# Why does the Berkowitz–Parr relation create electrons in my jellium slab?

I want the fixed-$N$ response $\chi(\mathbf r,\mathbf r')=\delta\rho(\mathbf r)/\delta v(\mathbf r')$ of a finite sodium slab from

$$\chi(\mathbf r,\mathbf r')=-s(\mathbf r,\mathbf r')+\frac{s(\mathbf r)s(\mathbf r')}{S}.\tag{1}$$

Here $v$ is the external potential energy, $s(\mathbf r,\mathbf r')=-[\delta\rho(\mathbf r)/\delta v(\mathbf r')]_\mu$, $S=(\partial N/\partial\mu)_v$ and $s(\mathbf r)=(\partial\rho/\partial\mu)_v=Sf(\mathbf r)$.

My assumed model has $N$ = 26 independent electrons in a flat, hard-walled $3d\times3d\times d$ box of jellium, with an assumed $r_s$ = 4 bohr. Can I treat it as an isolated gapped molecule at $T=0$?

## Answer

In your model, $9d^3=4\pi r_s^3N/3$ gives $d$ = 0.486 nm. The levels are $\varepsilon_0(n_x^2+n_y^2+9n_z^2)$, with $\varepsilon_0=\pi^2\hbar^2/(18m_ed^2)$. The highest filled shell lies at $29\varepsilon_0$ and the lowest empty one at $34\varepsilon_0$, so the gap is $\Delta=5\varepsilon_0$ = 0.885 eV. All orbitals up to and including these shells have $n_z=1$.

### The wrong attempt

**This attempt is wrong.**

1. With $\mu$ in the gap, perturbation theory for real orbitals gives
$$s(\mathbf r,\mathbf r')=4\sum_{i\,\rm filled}\sum_{a\,\rm empty}\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\phi_i(\mathbf r')\phi_a(\mathbf r')}{\varepsilon_a-\varepsilon_i}.\tag{2}$$
2. Equation (1) needs a finite, nonzero $S$, so take $S=1/\Delta$ and $f=(\rho_{N+1}-\rho_{N-1})/2$.
3. Then $\chi_{\rm wrong}=-s(\mathbf r,\mathbf r')+f(\mathbf r)f(\mathbf r')/\Delta$.

### The symptom

A uniform $\delta v$ leaves the orbitals unchanged. But (2) integrates to zero by orthogonality, while $f$ integrates to one, so $\chi_{\rm wrong}$ predicts $\delta N=\delta v/\Delta$. A shift of 0.1 eV creates 0.113 electrons at fixed $N$.

### The faulty line

Step 2. At $T=0$, $N(\mu)$ is a staircase: $S$ is zero in the gap and infinite at a step. The finite difference $1/\Delta$ is neither. Where (2) holds, $s(\mathbf r)=S=0$, and the last term of (1) is $0/0$.

### The mended derivation

Take $T>0$, with Helmholtz energy $A$, mean electron number $N$ and $\Omega[\mu,v]=A-\mu N$. Since $\rho=\delta\Omega/\delta v$ and $N=-\partial\Omega/\partial\mu$, equality of mixed derivatives gives $s(\mathbf r)=-[\delta N/\delta v(\mathbf r)]_\mu$. Hence

$$\delta\rho(\mathbf r)=s(\mathbf r)\,\delta\mu-\int s(\mathbf r,\mathbf r')\,\delta v(\mathbf r')\,d\mathbf r',$$

$$\delta N=S\,\delta\mu-\int s(\mathbf r')\,\delta v(\mathbf r')\,d\mathbf r'.$$

Setting $\delta N=0$ and eliminating $\delta\mu$ yields (1), **provided $0<S<\infty$**. Shifting $v$ and $\mu$ together changes nothing, so $\int s(\mathbf r,\mathbf r')\,d\mathbf r'=s(\mathbf r)$. With $\int s(\mathbf r)\,d\mathbf r=S$, this gives $\int\chi\,d\mathbf r'=0$.

For independent electrons with Fermi occupations $p_k$,

$$s(\mathbf r)=\sum_k g_k|\phi_k(\mathbf r)|^2,\qquad S=\sum_k g_k,\qquad g_k=\frac{2p_k(1-p_k)}{k_BT}.$$

At 300 K with $\mu$ at midgap, $S$ = 1.15 × 10⁻⁵ eV⁻¹, against $1/\Delta$ = 1.13 eV⁻¹.

The plot below shows $S$ against $T$ for $\Delta$ = 0.885 eV, with $\mu$ held at midgap. At low $T$ the two shells bordering the gap, with two orbitals each, dominate the sum and give $S\approx8e^{-\Delta/2k_BT}/(k_BT)$. The curve crosses the wrong attempt's $1/\Delta$ only far above room temperature, and on cooling it falls exponentially instead of levelling off at that value.

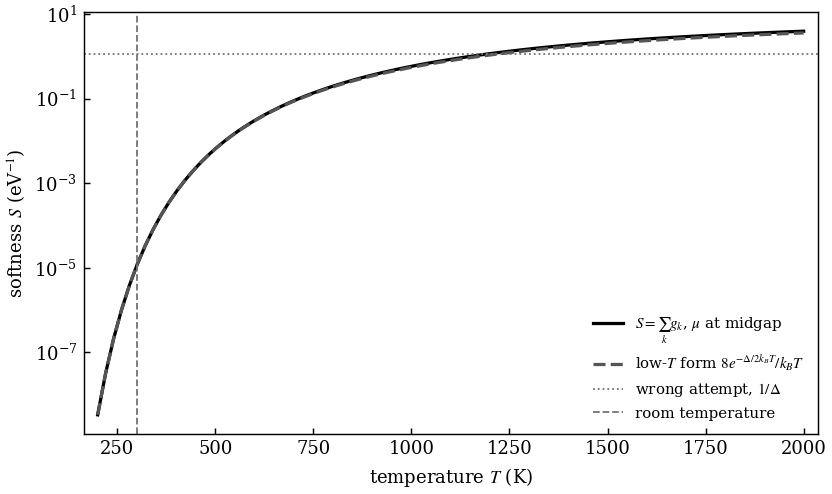

Because $f$ is nonnegative and normalised, the last term of (1) contributes $S(\int fw\,d\mathbf r)^2\le S\max w^2$ to $R=\iint w(\mathbf r)\chi(\mathbf r,\mathbf r') w(\mathbf r')\,d\mathbf r\,d\mathbf r'$ for any bounded real $w$. As $T\to0$ with $\mu$ in the gap, $S$ vanishes exponentially and the kernel tends to (2). Therefore

$$\boxed{\chi(\mathbf r,\mathbf r')=-s(\mathbf r,\mathbf r')\qquad(T\to0,\ \mu\text{ in the gap}).}$$

### The size of the error

Take $w=\cos(2\pi z/d)$ on $0<z<d$. It couples each filled orbital to a single empty one, with $n_z=3$, matrix element $1/2$ and excitation energy $72\varepsilon_0$. Its expectation value for $n_z=1$ is $-1/2$, so $\int fw\,d\mathbf r=-1/2$. Thus

$$R=-\frac{N}{144\,\varepsilon_0},\qquad R_{\rm wrong}=R+\frac{1}{4\Delta}.$$

The model slab has $R$ = −1.02 eV⁻¹, whereas the wrong attempt gives −0.738 eV⁻¹, too small in magnitude by 27.7 %.